# Reggeon field theory and the one-loop exponents of directed percolation

## Statement

**The process.** Particles $A$ occupy an infinite $d$-dimensional hypercubic lattice of spacing $a$, with any number $n_i$ on site $i$. Each particle hops to each neighbouring site at rate $D/a^2$, branches ($A\to A+A$) at rate $\sigma$ and dies ($A\to\emptyset$) at rate $\mu$. Coagulation ($A+A\to A$) occurs on site $i$ at rate $\lambda a^{-d}n_i(n_i-1)$. No reaction leads out of the empty lattice, which is therefore an absorbing state. The world lines of the particles form clusters directed in time. The directed percolation transition separates an inactive phase, in which the cluster grown from one particle dies out, from an active phase, in which it has a positive probability of lasting for ever.

**The exponents.** Let $\tau$ be the distance from the transition, negative in the active phase. Let $\rho(t)$ be the mean density after a uniform start and $P(t)$ the probability that the cluster of one particle survives to time $t$. Their long-time limits in the active phase, the correlation length $\xi_\perp$ and the correlation time $\xi_\parallel$ define the exponents as $\tau\to0$:

$$\rho_\infty\propto|\tau|^{\beta},\quad P_\infty\propto|\tau|^{\beta'},\quad \xi_\perp\propto|\tau|^{-\nu_\perp},\quad \xi_\parallel\propto|\tau|^{-\nu_\parallel},\quad z=\nu_\parallel/\nu_\perp .$$

**Premises.**

- (i) Critical behaviour is taken at lengths large compared with $a$.
- (ii) The path integral is defined by its perturbation series, and $\varepsilon=4-d$ is a small expansion parameter.
- (iii) The long-time limits exist, and the long-time density does not depend on the value of a positive uniform initial density.

**Result 1.** The critical behaviour is governed by the weight $e^{-S}$ with the action of Reggeon field theory,

$$S=\int d^dx\,dt\,\Big\{\bar\phi\big[\partial_t+D(\tau-\nabla^2)\big]\phi-u(\bar\phi-\phi)\bar\phi\phi\Big\}.\tag{1}$$

Here $u=\sqrt{\sigma\lambda}$, the mean of $\phi$ is proportional to the density, and $\tau=(\mu-\sigma)/D$ up to a constant shift caused by fluctuations.

**Result 2.** The action is invariant under rapidity reversal,

$$\phi(x,t)\leftrightarrow-\bar\phi(x,-t).\tag{2}$$

It follows that $\beta=\beta'$, so that the four exponents reduce to three: $\beta$, $\nu_\perp$ and $z$.

**Result 3.** The upper critical dimension is $d_c=4$. Below it, up to terms of order $\varepsilon^2$,

$$\beta=1-\frac{\varepsilon}{6},\qquad \nu_\perp=\frac12+\frac{\varepsilon}{16},\qquad z=2-\frac{\varepsilon}{12}.\tag{3}$$

## Proof

### 1. The master equation in operator form

Introduce operators with $[b_i,b_j^\dagger]=\delta_{ij}$ and $b_i|0\rangle=0$, and collect the probabilities $p(\{n\},t)$ of the configurations in the vector

$$|p(t)\rangle=\sum_{\{n\}}p(\{n\},t)\prod_i(b_i^\dagger)^{n_i}|0\rangle .$$

On one site, $|n\rangle=(b^\dagger)^n|0\rangle$ obeys $b^\dagger|n\rangle=|n+1\rangle$ and $b|n\rangle=n|n-1\rangle$. Consider a reaction $rA\to r'A$ with rate $w\,n!/(n-r)!$. The operator $w(b^\dagger)^{r'}b^r$ multiplies $|n\rangle$ by this rate and changes $n$ to $n-r+r'$, so it is the gain term of the master equation. The operator $w(b^\dagger)^rb^r$ gives the same rate and leaves $n$ unchanged, so it is the loss term.

The master equation is therefore $\partial_t|p\rangle=-H|p\rangle$, and each reaction adds $w[(b^\dagger)^r-(b^\dagger)^{r'}]b^r$ to $H$. In the same way a hop from $i$ to $j$ adds $(D/a^2)(b_i^\dagger-b_j^\dagger)b_i$. Summing over the reactions and over the pairs of neighbours $\langle ij\rangle$ gives

$$H=\frac{D}{a^2}\sum_{\langle ij\rangle}(b_i^\dagger-b_j^\dagger)(b_i-b_j)+\sum_i(b_i^\dagger-1)\Big[\mu b_i-\sigma b_i^\dagger b_i+\lambda a^{-d}b_i^\dagger b_i^2\Big].\tag{4}$$

### 2. The path integral

Start from independent Poisson distributions with means $\bar n_i$, and consider the generating function $F_t=\langle\prod_i(1-h_i)^{n_i(t)}\rangle$. The initial state is $e^{\bar n(b^\dagger-1)}|0\rangle$, with site indices and sums over them suppressed. Since $\langle0|e^{(1-h)b}|n\rangle=(1-h)^n$,

$$F_t=\langle0|e^{(1-h)b}\,e^{-Ht}\,e^{\bar n(b^\dagger-1)}|0\rangle .$$

Divide $t$ into $M$ steps. At each of the $M+1$ times insert the completeness relation $1=\int(d^2\psi/\pi)\,e^{-\psi^*\psi}|\psi\rangle\langle\psi|$ of the coherent states $|\psi\rangle=e^{\psi b^\dagger}|0\rangle$. Because $H$ is normal ordered, one step contributes $\exp[\psi_{j+1}^*\psi_j-(t/M)H(\psi_{j+1}^*,\psi_j)]$ to first order in $t/M$. The two ends contribute $e^{(1-h)\psi_M}$ and $e^{\bar n(\psi_0^*-1)}$.

Now put $\psi_j^*=1+\bar\psi_j$. The terms linear in $\psi$ that contain neither $h$ nor $H$ add up to $\psi_M-\sum_{j=0}^M\psi_j+\sum_{j=0}^{M-1}\psi_j=0$. The total exponent that remains is

$$\bar n\bar\psi_0-h\psi_M-\sum_{j=0}^{M}\bar\psi_j\psi_j+\sum_{j=0}^{M-1}\Big[\bar\psi_{j+1}\psi_j-\frac tM H(1+\bar\psi_{j+1},\psi_j)\Big].\tag{5}$$

Let $M\to\infty$ and pass to densities by $\psi_i=a^d\psi(x)$, $\bar\psi_i=\bar\psi(x)$ and $\bar n_i=a^d\rho_0(x)$. By premise (i) the hopping term becomes $D\nabla\bar\psi\cdot\nabla\psi$, which is integrated by parts. Then

$$F_t[\rho_0,h]=\int\mathcal D\bar\psi\,\mathcal D\psi\;\exp\Big\{-S+\int d^dx\,\big[\rho_0\bar\psi(x,0)-h\psi(x,t)\big]\Big\},\tag{6}$$

$$S=\int d^dx\,dt\,\Big\{\bar\psi(\partial_t-D\nabla^2+\mu-\sigma)\psi-\sigma\bar\psi^2\psi+\lambda\bar\psi\psi^2+\lambda\bar\psi^2\psi^2\Big\}.\tag{7}$$

The term of (6) linear in $h$ shows that $\langle\psi\rangle$ is the mean density.

Define the density $n_*=\sigma/\lambda$ and rescale the fields by $\psi=n_*^{1/2}\phi$ and $\bar\psi=n_*^{-1/2}\bar\phi$. The product $\bar\psi\psi$ is unchanged, and the cubic coefficients become equal in magnitude: $\sigma n_*^{-1/2}=\lambda n_*^{1/2}=\sqrt{\sigma\lambda}=u$. The action (7) is now (1) with the additional term $\lambda\bar\phi^2\phi^2$, which step 4 removes.

### 3. Rapidity reversal and the equality of β and β′

Under (2), with $t'=-t$, the term $\bar\phi\,\partial_t\phi$ becomes $-\phi\,\partial_{t'}\bar\phi$, and an integration by parts restores it. The terms $\bar\phi\phi$, $\nabla\bar\phi\cdot\nabla\phi$ and $\bar\phi^2\phi^2$ are even and symmetric in the two fields. The factor $\bar\phi-\phi$ becomes $-\phi+\bar\phi$. Hence $S$ is invariant, with or without the quartic term.

On the finite time interval the transformation reads $\psi(x,t')\leftrightarrow-n_*\bar\psi(x,t-t')$. In (5) it sends the time index $j$ to $M-j$ and maps each of the two sums onto itself. The symmetry thus holds on the lattice as well and leaves no boundary term. It interchanges the two source terms of (6), which gives

$$F_t[\rho_0,h]=F_t[n_*h,\;\rho_0/n_*].\tag{8}$$

Choose $h=1$ everywhere and $\rho_0=s\,\delta(x)$, a Poisson seed of mean $s$ on one site. The left side is the probability that no particle is left at time $t$. The seed holds one particle with probability $s+O(s^2)$, so this side equals $1-sP(t)+O(s^2)$.

The right side describes a uniform Poisson start of density $n_*$ with $h=s\,\delta(x)/n_*$. It equals $1-s\rho(t)/n_*+O(s^2)$. Comparison of the terms of order $s$ gives

$$P(t)=\rho(t)/n_*\qquad\text{for the initial density }n_*.\tag{9}$$

By premise (iii), $P_\infty=\rho_\infty/n_*$. Since $n_*$ is finite and positive at the transition, $\beta=\beta'$. This proves Result 2.

### 4. Mean-field theory and power counting

The action is stationary at $\bar\phi=0$ if

$$\partial_t\phi=D(\nabla^2-\tau)\phi-u\phi^2 .$$

The stable uniform solution is $\phi=0$ for $\tau>0$ and $\phi=D|\tau|/u$ for $\tau<0$. In either phase a small perturbation of wave vector $q$ decays at the rate $D(|\tau|+q^2)$. The mean-field exponents are therefore $\beta=1$, $\nu_\perp=1/2$ and $z=2$.

Let $\kappa$ be an inverse length. The action is dimensionless, and the symmetry (2) assigns the same dimension to both fields. Hence

$$Dt\sim\kappa^{-2},\quad \tau\sim\kappa^2,\quad \phi\sim\bar\phi\sim\kappa^{d/2},\quad u/D\sim\kappa^{(4-d)/2},\quad \lambda/D\sim\kappa^{2-d}.$$

Each loop built from cubic vertices brings a factor $u^2/D^2$, so the dimensionless expansion parameter is $(u^2/D^2)|\tau|^{-\varepsilon/2}$. As $\tau\to0$ it vanishes for $d>4$ and grows without bound for $d<4$. This identifies $d_c=4$.

The quartic coupling enters through $(\lambda/D)|\tau|^{(d-2)/2}$, which vanishes near $d=4$ as $\tau\to0$ at fixed $u$. Corrections of order $\varepsilon$ to its exponent cannot change that for small $\varepsilon$. The same holds for the higher gradients of the lattice hopping term, which carry further powers of $a^2|\tau|$. Dropping these irrelevant terms gives (1) and proves Result 1.

With plane waves $e^{iq\cdot x-i\omega t}$, the quadratic part of (1) gives the propagator $\langle\phi\bar\phi\rangle$:

$$G(q,\omega)=\frac1{-i\omega+D(\tau+q^2)},\qquad G(q,t)=\Theta(t)\,e^{-D(\tau+q^2)t}.$$

Here $\Theta$ is the step function. In (5) the field $\bar\psi$ of a vertex stands one step later than its $\psi$, so $\Theta(0)=0$ and closed loops that follow the direction of time vanish.

Each vertex contains both fields. The latest vertex of a diagram therefore has an uncontracted $\bar\phi$, and the earliest has an uncontracted $\phi$. Consequently every term of the effective action $\Gamma$, the generator of the one-particle irreducible diagrams, contains both fields.

A term of $\Gamma$ with $n$ fields has a coefficient of dimension $D\kappa^{d+2-nd/2}$, which is $D\kappa^{6-2n}$ at $d=4$. The superficial divergences are thus quadratic for $\bar\phi\phi$ and logarithmic for $\bar\phi^2\phi$ and $\bar\phi\phi^2$, and there are none for $n\ge4$. All divergent terms have the form of terms already in (1). By the renormalisation theorem for such local actions, they can be absorbed in a shift of $\tau$ and in factors multiplying the fields, $D$, $\tau$ and $u$.

### 5. The one-loop self-energy

Write $\int_k=\int d^dk/(2\pi)^d$ and $I_n(m)=\int_k(k^2+m)^{-n}$. The expansion of $e^{-S}$ has the branching vertex $+u\bar\phi^2\phi$ and the coagulation vertex $-u\bar\phi\phi^2$. The two lines that leave a branching vertex can be joined to a later coagulation vertex in two ways. This contributes $-2u^2G^2$ to the weight and hence $+2u^2G^2$ to $\Gamma$.

Give the two lines the wave vectors $q/2+k$ and $q/2-k$, whose squares add up to $2k^2+q^2/2$. The integral over the time between the vertices gives the coefficient of $\bar\phi\phi$:

$$\Gamma_2=-i\omega+D(\tau+q^2)+\int_k\frac{2u^2}{-i\omega+D(2\tau+2k^2+q^2/2)},$$

or

$$\Gamma_2=-i\omega+D(\tau+q^2)+\frac{u^2}{D}\,I_1\Big(\tau+\frac{q^2}4-\frac{i\omega}{2D}\Big).\tag{10}$$

The transition lies where $\Gamma_2$ vanishes at $q=\omega=0$. To this order that is at $\tau_c=-(u^2/D^2)I_1(0)$, with the integral cut off by the lattice. From here on $\tau$ denotes the distance from $\tau_c$, which replaces $I_1(m)$ by $I_1(m)-I_1(0)$ in (10). The shift of $\tau$ inside the loop is of higher order.

To evaluate the integrals use $(k^2+m)^{-2}=\int_0^\infty ds\,s\,e^{-s(k^2+m)}$ and $\int_ke^{-sk^2}=(4\pi s)^{-d/2}$. The integral over $s$ is Euler's gamma function, and

$$I_2(m)=\frac{C_d}{\varepsilon}\,m^{-\varepsilon/2},\qquad C_d=\frac{2}{(4\pi)^{d/2}}\Gamma(1+\varepsilon/2).\tag{11}$$

Integrating $dI_1/dm=-I_2$ from $0$ to $m$, for $0<\varepsilon<2$, gives

$$I_1(m)-I_1(0)=-\frac{C_d}{\varepsilon}\,\frac{m^{1-\varepsilon/2}}{1-\varepsilon/2}.\tag{12}$$

Define $g_0=C_du^2/D^2$, and let $g=g_0\kappa^{-\varepsilon}$ to lowest order. Keeping the pole in $\varepsilon$ of the loop term turns (10) into

$$\Gamma_2=-i\omega\Big(1-\frac g{2\varepsilon}\Big)+Dq^2\Big(1-\frac g{4\varepsilon}\Big)+D\tau\Big(1-\frac g\varepsilon\Big).\tag{13}$$

### 6. The one-loop vertex

The divergence of the cubic vertices is logarithmic, so it can be found at zero external wave vectors and frequencies. Expand (1) to second order about constant fields $\bar\phi$ and $\phi$, for which the action density is $V=D\tau\bar\phi\phi-u(\bar\phi-\phi)\bar\phi\phi$. The matrix of second derivatives for a fluctuation $(k,\omega)$ is

$$\begin{pmatrix}-2u\phi&-i\omega+E\\ i\omega+E&2u\bar\phi\end{pmatrix},\qquad E=D(\tau+k^2)+2u(\phi-\bar\phi).$$

Its determinant is $-(\omega^2+E^2+4u^2\bar\phi\phi)$. The Gaussian integral adds half the logarithm of the determinant, summed over modes, to $V$.

The factor $-(\omega^2+E^2)$ can be divided out. Its expansion in the fields consists of closed loops that follow the direction of time, and these vanish by step 4. For positive $p_1$ and $p_2$ one has $\int(d\omega/2\pi)\ln[(\omega^2+p_1^2)/(\omega^2+p_2^2)]=p_1-p_2$, because both sides vanish at $p_1=p_2$ and have the same derivative in $p_1$. For $E>0$ and small fields the one-loop term is thus

$$V_1=\frac12\int_k\int\frac{d\omega}{2\pi}\ln\Big(1+\frac{4u^2\bar\phi\phi}{\omega^2+E^2}\Big)=\frac12\int_k\Big[\sqrt{E^2+4u^2\bar\phi\phi}-E\Big].\tag{14}$$

The integrand of the last form, with its factor $1/2$, is $u^2\bar\phi\phi/E+O(\bar\phi^2\phi^2)$. Expanding $1/E$ to first order in $\phi-\bar\phi$ gives

$$V_1=\frac{u^2}{D}I_1(\tau)\,\bar\phi\phi+\frac{2u^3}{D^2}I_2(\tau)\,(\bar\phi-\phi)\bar\phi\phi+\dots$$

The first term reproduces (10) at $q=\omega=0$. The second corrects both cubic vertices by the same factor, as (2) requires. Comparing it with $V$ and keeping the pole of (11) gives

$$u_{\rm eff}=u\Big[1-\frac{2u^2}{D^2}I_2(\tau)\Big]\to u\Big(1-\frac{2g}\varepsilon\Big).\tag{15}$$

### 7. Renormalisation and the fixed point

Define renormalised quantities by

$$\phi=Z^{1/2}\phi_R,\quad\bar\phi=Z^{1/2}\bar\phi_R,\quad D=Z_DD_R,\quad\tau=Z_\tau\tau_R,\quad u=Z_uu_R,$$

and put $g=C_d\kappa^{-\varepsilon}u_R^2/D_R^2$. One factor $Z$ serves both fields because of (2). In minimal subtraction the factors cancel the poles and have no finite parts. The three terms of (13) and the vertex (15) then require, to first order in $g$,

$$Z=1+\frac g{2\varepsilon},\quad ZZ_D=1+\frac g{4\varepsilon},\quad ZZ_DZ_\tau=1+\frac g\varepsilon,\quad Z^{3/2}Z_u=1+\frac{2g}\varepsilon .$$

Solving these in turn gives

$$Z_D=1-\frac g{4\varepsilon},\qquad Z_\tau=1+\frac{3g}{4\varepsilon},\qquad Z_u=1+\frac{5g}{4\varepsilon}.\tag{16}$$

The bare coupling is $g_0=\kappa^\varepsilon gZ_u^2/Z_D^2=\kappa^\varepsilon g(1+3g/\varepsilon)$, and it does not depend on $\kappa$. Let $B=\kappa\,\partial_\kappa g$ at fixed bare parameters. The logarithmic derivative of $g_0$ gives $0=\varepsilon+B(1/g+3/\varepsilon)$ to this order, so that

$$B(g)=-\varepsilon g+3g^2+O(g^3).\tag{17}$$

On a function of $g$ the derivative $\kappa\,\partial_\kappa$ acts as $B\,\partial_g$. The remaining flow functions are therefore

$$\gamma=\kappa\,\partial_\kappa\ln Z=-\frac g2,\quad \zeta_D=\kappa\,\partial_\kappa\ln D_R=-\frac g4,\quad \zeta_\tau=\kappa\,\partial_\kappa\ln\tau_R=\frac{3g}4 .\tag{18}$$

Replace $\kappa$ by $\kappa\ell$, so that long distances correspond to $\ell\to0$. By (17) the inverse of the running coupling obeys the linear equation $\ell\,\partial_\ell(1/g)=\varepsilon/g-3$, with the solution

$$\frac1{g(\ell)}=\frac3\varepsilon+\Big(\frac1{g(1)}-\frac3\varepsilon\Big)\ell^{\varepsilon}.$$

For small $\varepsilon>0$ this one-loop flow takes a small positive coupling to $g^*=\varepsilon/3$. This fixed point is of order $\varepsilon$, so that two-loop terms enter the exponents at order $\varepsilon^2$. At the fixed point

$$\gamma=-\frac\varepsilon6,\qquad\zeta_D=-\frac\varepsilon{12},\qquad\zeta_\tau=\frac\varepsilon4 .\tag{19}$$

### 8. Scaling and the exponents

Let $\mathcal C_n$ be a connected correlation function of $n$ bare fields, of either kind. The definition of $Z$ and the dimensions of step 4 give it the form

$$\mathcal C_n=Z^{n/2}\kappa^{nd/2}\,f_n\big(\kappa x,\;\kappa^2D_Rt,\;\tau_R/\kappa^2,\;g\big).$$

The left side does not depend on $\kappa$, so the right side may be evaluated at $\kappa\ell$. At the fixed point this multiplies $Z$ by $\ell^\gamma$, $D_R$ by $\ell^{\zeta_D}$ and $\tau_R$ by $\ell^{\zeta_\tau}$. Hence

$$\mathcal C_n(x,t;\tau)=\ell^{\,n(d+\gamma)/2}\;\mathcal C_n\big(\ell x,\;\ell^{2+\zeta_D}t;\;\ell^{-(2-\zeta_\tau)}\tau\big).\tag{20}$$

Choose $\ell\propto|\tau|^{1/(2-\zeta_\tau)}$, which holds the last argument fixed. Lengths then appear in units of $\xi_\perp\propto\ell^{-1}$ and times in units of $\xi_\parallel\propto\ell^{-(2+\zeta_D)}$. The stationary density is the case $n=1$, which by premise (iii) is independent of the positive uniform initial density, so $\rho_\infty\propto\ell^{(d+\gamma)/2}$. With (19),

$$z=2+\zeta_D=2-\frac\varepsilon{12},\qquad \nu_\perp=\frac1{2-\zeta_\tau}=\frac12+\frac\varepsilon{16}+O(\varepsilon^2),$$

$$\beta=\nu_\perp\frac{d+\gamma}2=\Big(\frac12+\frac\varepsilon{16}\Big)\Big(2-\frac{7\varepsilon}{12}\Big)=1-\frac\varepsilon6+O(\varepsilon^2).$$

This proves Result 3. The rates $\sigma$, $\mu$, $\lambda$ and the constant $D$ have dropped out of the exponents.

## Consequences

The correlation time has the exponent $\nu_\parallel=z\nu_\perp=1+\varepsilon/12$ to first order. At $\tau=0$ the choice $\ell\propto t^{-1/z}$ in (20), together with (9), gives

$$\rho(t)\propto P(t)\propto t^{-\delta},\qquad\delta=\frac{d+\gamma}{2z}=\frac\beta{\nu_\parallel}=1-\frac\varepsilon4+O(\varepsilon^2).$$

A single initial particle is the state $b^\dagger|0\rangle$, which inserts $1+\bar\psi$ in the path integral. The term $1$ describes the empty lattice and gives no density. The mean number of descendants is therefore $N(t)=\int d^dx\,\langle\phi(x,t)\bar\phi(0,0)\rangle$. By (20) the integrand scales as $\ell^{d+\gamma}$, and the volume element supplies $\ell^{-d}$. At $\tau=0$ this gives

$$N(t)\propto t^{\theta},\qquad\theta=-\frac\gamma z=\frac dz-2\delta=\frac\varepsilon{12}+O(\varepsilon^2).$$

Thus $\nu_\parallel$, $\delta$ and $\theta$ are all fixed by the three exponents (3).

## Illustration: oxygen poisoning in the Ziff–Gulari–Barshad model

The model represents CO oxidation on a Pt surface by a square lattice at which molecules arrive at rate $k_0$ per site. With probability $y$ the molecule is CO, which adsorbs if the site is vacant. Otherwise it is O₂, which adsorbs as two atoms if the site and a randomly chosen neighbour are both vacant. Neighbouring CO and O react at once and leave as CO₂. The lattice fully covered by O admits no further adsorption and is an absorbing state.

Near this state take the vacancies as the particles $A$. A CO molecule that lands on a vacancy removes a neighbouring O atom, which is the branching $A\to A+A$ and also spreads the vacancies in space. Adsorption of O₂ is the reaction $A+A\to\emptyset$.

By step 1 and the shift of step 2, pair annihilation with coefficient $\lambda'$ adds $\lambda'[(1+\bar\psi)^2-1]\psi^2=2\lambda'\bar\psi\psi^2+\lambda'\bar\psi^2\psi^2$ to the action density. The cubic terms then have the same signs as in (7), and rescaling gives (1) with $u=\sqrt{2\sigma\lambda'}$. The sequence $A\to A+A\to\emptyset$ supplies the death of a single vacancy.

Three further premises define the calculation:

- The lattice is O-poisoned below a continuous transition at $y=y_1$, and $-\tau\propto\Delta=y-y_1$.
- Adsorbed CO and the limit of one adsorbate per site change the coefficients of (1) and add no relevant term.
- The exponents (3) are continued to $d$ = 2, that is $\varepsilon$ = 2, with their terms of order $\varepsilon^2$ omitted, and $\nu_\parallel$ is formed as the product $z\nu_\perp$.

The exponents are then $\beta$ = 0.667, $\nu_\perp$ = 0.625, $z$ = 1.83 and $\nu_\parallel$ = 1.15.

Take the assumed values $y_1$ = 0.4 and $k_0$ = 1000 s⁻¹. At an assumed reference point $\Delta_0$ = 0.01, taken to lie in the scaling range, assume a vacancy fraction $v_0$ = 0.1, a correlation length $\xi_0$ = 1.5 nm and a correlation time $t_0$ = 20 ms. The numbers below belong to this model and are not properties of platinum. The power laws read

$$v=v_0\Big(\frac\Delta{\Delta_0}\Big)^{\beta},\qquad\xi_\perp=\xi_0\Big(\frac\Delta{\Delta_0}\Big)^{-\nu_\perp},\qquad\xi_\parallel=t_0\Big(\frac\Delta{\Delta_0}\Big)^{-\nu_\parallel}.$$

In a stationary state CO leaves as CO₂ at the rate at which it adsorbs. The production rate per site is therefore $R=k_0\,y\,v$.

| $\Delta$ | $v$ | $R$ (s⁻¹) | $\xi_\perp$ (nm) | $\xi_\parallel$ (ms) |
|---|---|---|---|---|
| 0.01 | 0.1 | 41 | 1.5 | 20 |
| 0.001 | 0.0215 | 8.64 | 6.33 | 280 |
| 0.0001 | 0.00464 | 1.86 | 26.7 | 3910 |

From the first row to the last the vacancy fraction falls by a factor of 21.5, the correlation length grows by a factor of 17.8 and the correlation time by a factor of 196. The mean-field exponents of step 4 give the factors 100, 10 and 100. With the same $y_1$ and the same values at $\Delta_0$, the one-loop exponents thus give larger $v$, $R$, $\xi_\perp$ and $\xi_\parallel$ for $0<\Delta<\Delta_0$ than the mean-field exponents.

The one-loop power laws for $d$ = 2 are compared with the mean-field ones in the figure, where $v$, $\xi_\perp$ and $\xi_\parallel$ are divided by their values at $\Delta_0$ = 0.01. On the logarithmic axes the one-loop lines have the slopes 0.667, −0.625 and −1.15, against the mean-field slopes 1, −1/2 and −1. Each one-loop line therefore lies above its mean-field partner by a factor that grows towards the transition, and this factor is largest for the vacancy fraction.

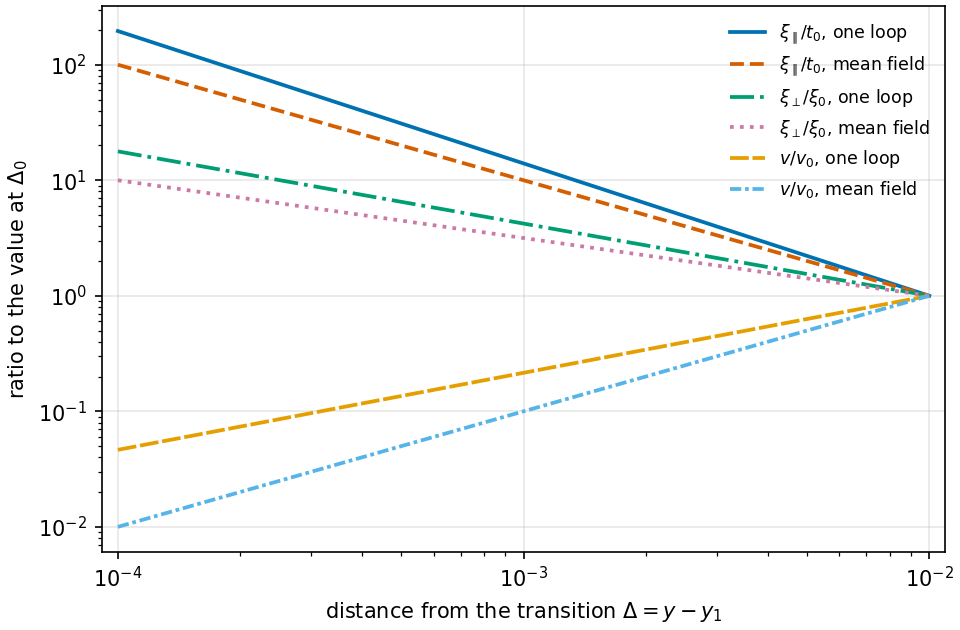

